Dear colleague,

The current through your cobalt terpyridine complex, held between a gold tip and a gold substrate in electrolyte, can be derived from four rate constants if each electron stops on the complex on its way across. This letter derives that current, the conductance at small bias, and the place and width of the peak you would look for when you sweep the substrate potential.

\section*{Premises and conventions}

I use the following premises.

\begin{enumerate}
\item The complex has an oxidised form O and a reduced form R that differ by one electron. Each form is represented by one electronic state, and electrons cross the gap by way of the complex alone.
\item The coupling $H_j$ to contact $j$ is weak, so that each transfer follows Fermi's golden rule. Here $j=s$ is the substrate and $j=t$ the tip. With $\rho_j$ the density of states of the metal, $\Gamma_j=2\pi|H_j|^2\rho_j$ is independent of energy and of potential.
\item The nuclei of complex and solvent are described by one classical coordinate $q$. The free energies of O and R are parabolas of equal curvature in $q$, with the same reorganisation energy $\lambda$ for both contacts.
\item After each transfer the nuclei reach thermal equilibrium in the new form before the next transfer takes place. This is the meaning of full relaxation, and it makes the rate constants independent of the history.
\item The electrons in each metal follow a Fermi distribution, with one temperature $T$ throughout.
\end{enumerate}

The elementary charge $e$ is positive, and $\beta=1/(k_BT)$. The potentials $E_s$ and $E_t$ are measured against one reference electrode, and a rise of $E_j$ by one volt lowers the Fermi level $\mu_j$ by one electronvolt. The bias is $V=E_t-E_s$, hence $\mu_s-\mu_t=eV$. The current $I$ is counted positive when electrons pass from substrate to tip.

Let $\varepsilon_0$ be the free energy of relaxed R minus that of relaxed O. It plays the part of the level of the complex, and its distance from each Fermi level is
\begin{equation}
x_j=\varepsilon_0-\mu_j .
\label{xdef}
\end{equation}
The formal potential $E^{\circ\prime}$ is the value of $E_s$ at which $x_s=x_t=0$ without bias, and the overpotential is $\eta=E_s-E^{\circ\prime}$.

The electrostatics enters through two constants. When both metals are raised together by $\eta$, their Fermi levels fall by $e\eta$, while the potential at the complex rises by $(1-\xi)\eta$ and lowers $\varepsilon_0$ by $(1-\xi)e\eta$. When the tip is then raised by $V$ at fixed $E_s$, the potential at the complex rises by $\gamma V$. I take $0<\xi\le1$ and $0\le\gamma\le1$, both constant. Then
\begin{equation}
x_s=\xi e\eta-\gamma eV,\qquad x_t=x_s+eV .
\label{xs}
\end{equation}

\section*{The rate constants at one contact}

Choose the scale of $q$ so that O is relaxed at $q=0$ and R at $q=1$:
\begin{equation}
F_O=\lambda q^2,\qquad F_R=\varepsilon_0+\lambda(q-1)^2 .
\end{equation}
An electron of energy $\varepsilon$ can enter the complex where the total energy is the same before and after, that is, where
\begin{equation}
F_R-F_O-\varepsilon=\varepsilon_0-\varepsilon+\lambda-2\lambda q=0 .
\end{equation}
The solution is $q^*=(\varepsilon_0-\varepsilon+\lambda)/(2\lambda)$. In relaxed O the coordinate has the Boltzmann density $\sqrt{\beta\lambda/\pi}\,e^{-\beta\lambda q^2}$. The golden rule requires the thermal average of the delta function of the energy mismatch. This average is the density at $q^*$ divided by the slope $2\lambda$:
\begin{equation}
\langle\delta\rangle_O=\sqrt{\frac{\beta}{4\pi\lambda}}\,
\exp\!\left[-\frac{\beta(\varepsilon_0-\varepsilon+\lambda)^2}{4\lambda}\right].
\label{fc}
\end{equation}
In relaxed R the density is centred at $q=1$, and the same step gives Eq.~\eqref{fc} with $+\lambda$ replaced by $-\lambda$ inside the square.

Reduction draws on occupied metal states and oxidation on empty ones. With $u=\varepsilon-\mu_j$ and $f(u)=1/(1+e^{\beta u})$, summation over the metal states gives
\begin{align}
k_{\rm red}^{j}&=\frac{\Gamma_j}{\hbar}\sqrt{\frac{\beta}{4\pi\lambda}}
\int_{-\infty}^{\infty}\!f(u)\,e^{-\beta(x_j-u+\lambda)^2/4\lambda}\,du,
\label{kred}\\
k_{\rm ox}^{j}&=\frac{\Gamma_j}{\hbar}\sqrt{\frac{\beta}{4\pi\lambda}}
\int_{-\infty}^{\infty}\![1-f(u)]\,e^{-\beta(x_j-u-\lambda)^2/4\lambda}\,du .
\label{kox}
\end{align}

These two integrals share a common factor. Write $f(u)=e^{-\beta u/2}/[2\cosh(\beta u/2)]$ and expand the square in Eq.~\eqref{kred}. Its exponent is
\begin{equation}
-\frac{\beta\lambda}{4}-\frac{\beta(x_j-u)}{2}-\frac{\beta(x_j-u)^2}{4\lambda}.
\end{equation}
The term $+\beta u/2$ cancels against the numerator of $f$. For oxidation $1-f(u)=e^{\beta u/2}/[2\cosh(\beta u/2)]$, the linear term has the opposite sign, and the cancellation is repeated. Therefore
\begin{equation}
k_{\rm red}^{j}=\kappa_j(x_j)\,e^{-\beta x_j/2},\qquad
k_{\rm ox}^{j}=\kappa_j(x_j)\,e^{+\beta x_j/2},
\label{fact}
\end{equation}
\begin{equation}
\kappa_j(x)=\frac{\Gamma_j}{\hbar}\sqrt{\frac{\beta}{4\pi\lambda}}\,e^{-\beta\lambda/4}
\int_{-\infty}^{\infty}\frac{e^{-\beta(x-u)^2/4\lambda}}{2\cosh(\beta u/2)}\,du .
\label{kappa}
\end{equation}
The ratio $k_{\rm red}^{j}/k_{\rm ox}^{j}=e^{-\beta x_j}$ is the condition of detailed balance.

Three properties of $\kappa_j$ are needed below.

First, it is even in $x$, because both factors under the integral are even functions of their arguments.

Second, its logarithm is concave. The Gaussian and $1/\cosh$ both have concave logarithms, and by Pr\'ekopa's theorem the convolution of two such integrable functions has a concave logarithm too. Being even as well, $\kappa_j$ does not increase as $|x|$ grows.

Third, it has a lower bound. Expansion of the square in Eq.~\eqref{kappa} gives the factors $e^{-\beta x^2/4\lambda}$, $e^{-\beta u^2/4\lambda}$ and $e^{\beta xu/2\lambda}$. Against the even weight in $u$ the last one may be replaced by $\cosh(\beta xu/2\lambda)$, which is at least 1. Together with the second property this yields
\begin{equation}
e^{-\beta x^2/4\lambda}\le\frac{\kappa_j(x)}{\kappa_j(0)}\le1 .
\label{bound}
\end{equation}

\section*{The two-step current}

Let $P$ be the probability of finding the complex reduced. Both contacts can fill it and both can empty it:
\begin{equation}
\frac{dP}{dt}=(k_{\rm red}^{s}+k_{\rm red}^{t})(1-P)-(k_{\rm ox}^{s}+k_{\rm ox}^{t})P .
\end{equation}
With $\Sigma$ the sum of the four rate constants, any initial deviation decays as $e^{-\Sigma t}$ towards the steady value
\begin{equation}
P=\frac{k_{\rm red}^{s}+k_{\rm red}^{t}}{\Sigma}.
\end{equation}
In the steady state the net flow into the complex from the substrate equals the net flow out to the tip, so one contact suffices for the current:
\begin{equation}
I=e\left[k_{\rm red}^{s}(1-P)-k_{\rm ox}^{s}P\right].
\end{equation}
On insertion of $P$ the products $k_{\rm red}^{s}k_{\rm ox}^{s}$ cancel, and what remains is
\begin{equation}
I=e\,\frac{k_{\rm red}^{s}k_{\rm ox}^{t}-k_{\rm ox}^{s}k_{\rm red}^{t}}
{k_{\rm red}^{s}+k_{\rm ox}^{s}+k_{\rm red}^{t}+k_{\rm ox}^{t}} .
\label{I4}
\end{equation}
The first product describes passage from substrate to tip, the second the return.

Now measure the level from the midpoint of the two Fermi levels:
\begin{equation}
y=\frac{x_s+x_t}{2}=\xi e\eta+\left(\tfrac12-\gamma\right)eV,
\qquad x_s=y-\tfrac12eV,\quad x_t=y+\tfrac12eV .
\label{y}
\end{equation}
By Eq.~\eqref{fact} the numerator of Eq.~\eqref{I4} is $2\kappa_s\kappa_t\sinh(\beta eV/2)$, and the denominator is $2\kappa_s\cosh(\beta x_s/2)+2\kappa_t\cosh(\beta x_t/2)$. Division of both by $2\kappa_s\kappa_t$ gives
\begin{equation}
I=\frac{e\sinh(\beta eV/2)}
{\dfrac{\cosh(\beta x_s/2)}{\kappa_t(x_t)}+\dfrac{\cosh(\beta x_t/2)}{\kappa_s(x_s)}} .
\label{Igen}
\end{equation}

\section*{Small bias and equal coupling}

From here on let $\Gamma_s=\Gamma_t$, so that $\kappa_s=\kappa_t=\kappa$, and write $k_0=\kappa(0)$. This $k_0$ is the rate constant of reduction and of oxidation at either contact when the level meets its Fermi level.

For $V\to0$ at fixed $\eta$, both $x_s$ and $x_t$ tend to $x=\xi e\eta$, and $\sinh(\beta eV/2)$ tends to $\beta eV/2$. Equation~\eqref{Igen} then gives
\begin{equation}
G=\lim_{V\to0}\frac{I}{V}
=\frac{e^2\,\kappa(\xi e\eta)}{4k_BT\cosh(\xi e\eta/2k_BT)} .
\label{Gfull}
\end{equation}

You can check the factor 4 by treating the contacts as two resistors in series. At equilibrium each contact passes electrons in each direction at the rate
\begin{equation}
\nu=k_{\rm red}(1-P)=\frac{\kappa}{2\cosh(\beta x/2)} .
\end{equation}
Give the complex its own electrochemical potential $\mu_m$ by $P/(1-P)=e^{\beta(\mu_m-\varepsilon_0)}$. To first order the net flows at the two contacts are $\nu\beta(\mu_s-\mu_m)$ and $\nu\beta(\mu_m-\mu_t)$. They are equal in the steady state, and the two differences add up to $eV$. Each difference is therefore $eV/2$, and $G=e^2\nu/(2k_BT)$, which is Eq.~\eqref{Gfull}.

If $\beta\lambda\to\infty$ at fixed $\beta x$, the lower bound in Eq.~\eqref{bound} tends to 1 and $\kappa$ may be replaced by $k_0$:
\begin{equation}
G=\frac{e^2k_0}{4k_BT\cosh(\xi e\eta/2k_BT)} .
\label{G}
\end{equation}
At finite $\lambda$, Eq.~\eqref{G} is an upper bound to the conductance of Eq.~\eqref{Gfull}, and its product with $e^{-\beta x^2/4\lambda}$ is a lower bound. The two agree at $\eta=0$.

The peak lies at the formal potential in both forms, since $1/\cosh$ falls strictly with $|\eta|$ and $\kappa$ does not rise. In Eq.~\eqref{G} half the maximum is reached where $\cosh(\xi e\eta/2k_BT)=2$. The full width at half maximum is thus
\begin{equation}
W=4\,\mathrm{arcosh}(2)\,\frac{k_BT}{\xi e},
\label{W}
\end{equation}
in which the numerical factor is 5.27. A small $\xi$ widens the peak, because a larger sweep is then needed to change the distance $x=\xi e\eta$ between the level and the Fermi levels by the same energy.

\section*{Finite bias}

At fixed $V\ne0$ the numerator of Eq.~\eqref{Igen} does not depend on $\eta$, so $|I|$ is largest where the denominator $D(y)$ is smallest:
\begin{equation}
D(y)=\frac{\cosh[\beta(y-eV/2)/2]}{\kappa(y+eV/2)}
+\frac{\cosh[\beta(y+eV/2)/2]}{\kappa(y-eV/2)} .
\end{equation}
The logarithm of $\cosh$ is strictly convex, and that of $1/\kappa$ is convex. Each term of $D$ is therefore the exponential of a strictly convex function and is itself strictly convex. The change $y\to-y$ exchanges the two terms, so $D$ is even. A strictly convex even function has its single minimum at the origin. The peak lies at $y=0$, where the level is midway between the two Fermi levels. In terms of the substrate potential, Eq.~\eqref{y} gives
\begin{equation}
\eta_{\rm peak}=\left(\gamma-\tfrac12\right)\frac{V}{\xi} .
\label{shift}
\end{equation}
A measured shift of the peak with bias thus gives the combination $(\gamma-\frac12)/\xi$ under the present premises. At the peak $\kappa(eV/2)=\kappa(-eV/2)$, and with $\sinh(2a)=2\sinh a\cosh a$ for $a=\beta eV/4$ the current is
\begin{equation}
I_{\rm peak}=e\,\kappa(eV/2)\,\sinh\frac{eV}{4k_BT} .
\label{Ipeak}
\end{equation}

When $x_s^2$ and $x_t^2$ are both small against $4\lambda k_BT$, Eq.~\eqref{bound} permits the replacement of $\kappa$ by $k_0$ throughout. The sum of the two hyperbolic cosines is $2\cosh(\beta y/2)\cosh(\beta eV/4)$, and
\begin{equation}
I=e\,k_0\,\frac{\sinh(eV/4k_BT)}{\cosh(y/2k_BT)} .
\label{IBV}
\end{equation}
In this regime the width of the peak is that of Eq.~\eqref{W} at every such bias.

The midpoint rule rests on equal coupling. To see this, keep $\kappa_s$ and $\kappa_t$ constant but different. The derivative of the denominator of Eq.~\eqref{Igen} with respect to $y$ then vanishes where
\begin{equation}
\tanh\frac{y}{2k_BT}=\frac{\kappa_s-\kappa_t}{\kappa_s+\kappa_t}\,\tanh\frac{eV}{4k_BT} .
\label{asym}
\end{equation}
For positive bias and a more strongly coupled substrate, $y$ is positive: the level at the peak has moved from the midpoint towards the Fermi level of the substrate. As $V\to0$ the right-hand side vanishes, and the peak returns to the formal potential for any ratio of the couplings.

\section*{Numbers for the cobalt complex}

Take a temperature of 298~K and a bias of 0.1~V. For the junction I use a model with assumed parameters: a reorganisation energy $\lambda=$ 0.8~eV, equal couplings $\Gamma_s=\Gamma_t=$ 0.1~meV, and electrostatic constants $\xi=$ 0.8 and $\gamma=$ 0.3. The results belong to this model of your junction.

Equation~\eqref{kappa} at $x=0$ gives $k_0=$ 9.33 per microsecond. From Eq.~\eqref{G} the zero-bias conductance at the formal potential is 14.6~pA/V.

Equation~\eqref{W} gives a full width of 169~mV. The lower bound in Eq.~\eqref{bound} limits the correction due to finite $\lambda$: the width that follows from Eq.~\eqref{Gfull} lies between 161~mV and this value.

At the stated bias, Eq.~\eqref{shift} places the current peak at an overpotential of −25.0~mV, and Eq.~\eqref{Ipeak} gives it a height of 1.65~pA. The zero-bias conductance multiplied by the bias would give 1.46~pA; the peak current is larger because the hyperbolic sine in Eq.~\eqref{Ipeak} rises faster than its argument, and here this outweighs the decrease of $\kappa$ from $k_0$ to $\kappa(eV/2)$.

The current $I$ of Eq.~\eqref{Igen} is plotted against the overpotential $\eta$ for biases of 50, 100 and 150~mV, with $T=$ 298~K, $\lambda=$ 0.8~eV, $\Gamma_s=\Gamma_t=$ 0.1~meV, $\xi=$ 0.8 and $\gamma=$ 0.3 held fixed. As the bias rises, the peak grows and moves from the formal potential towards more negative overpotentials.

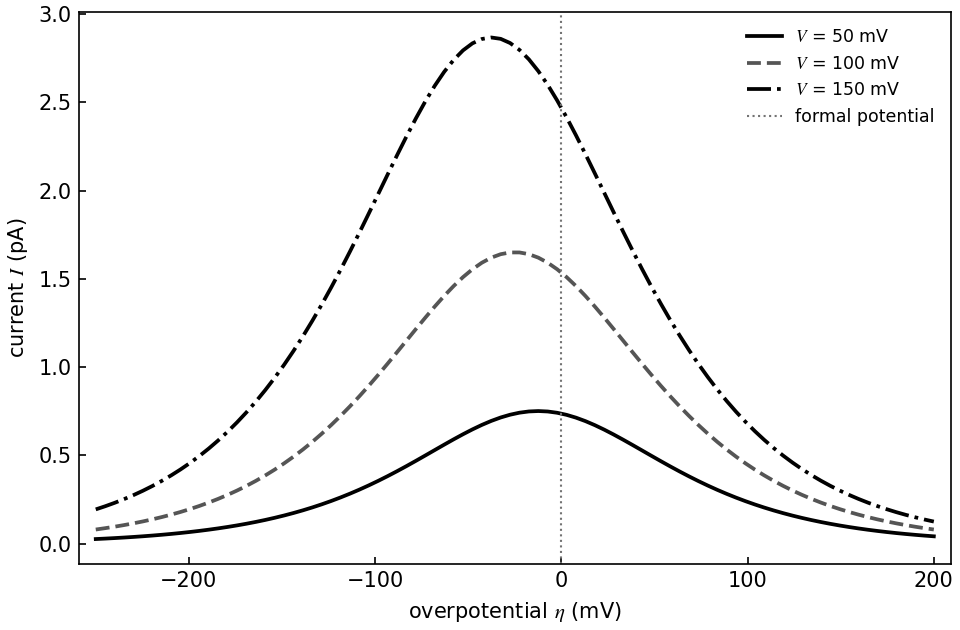

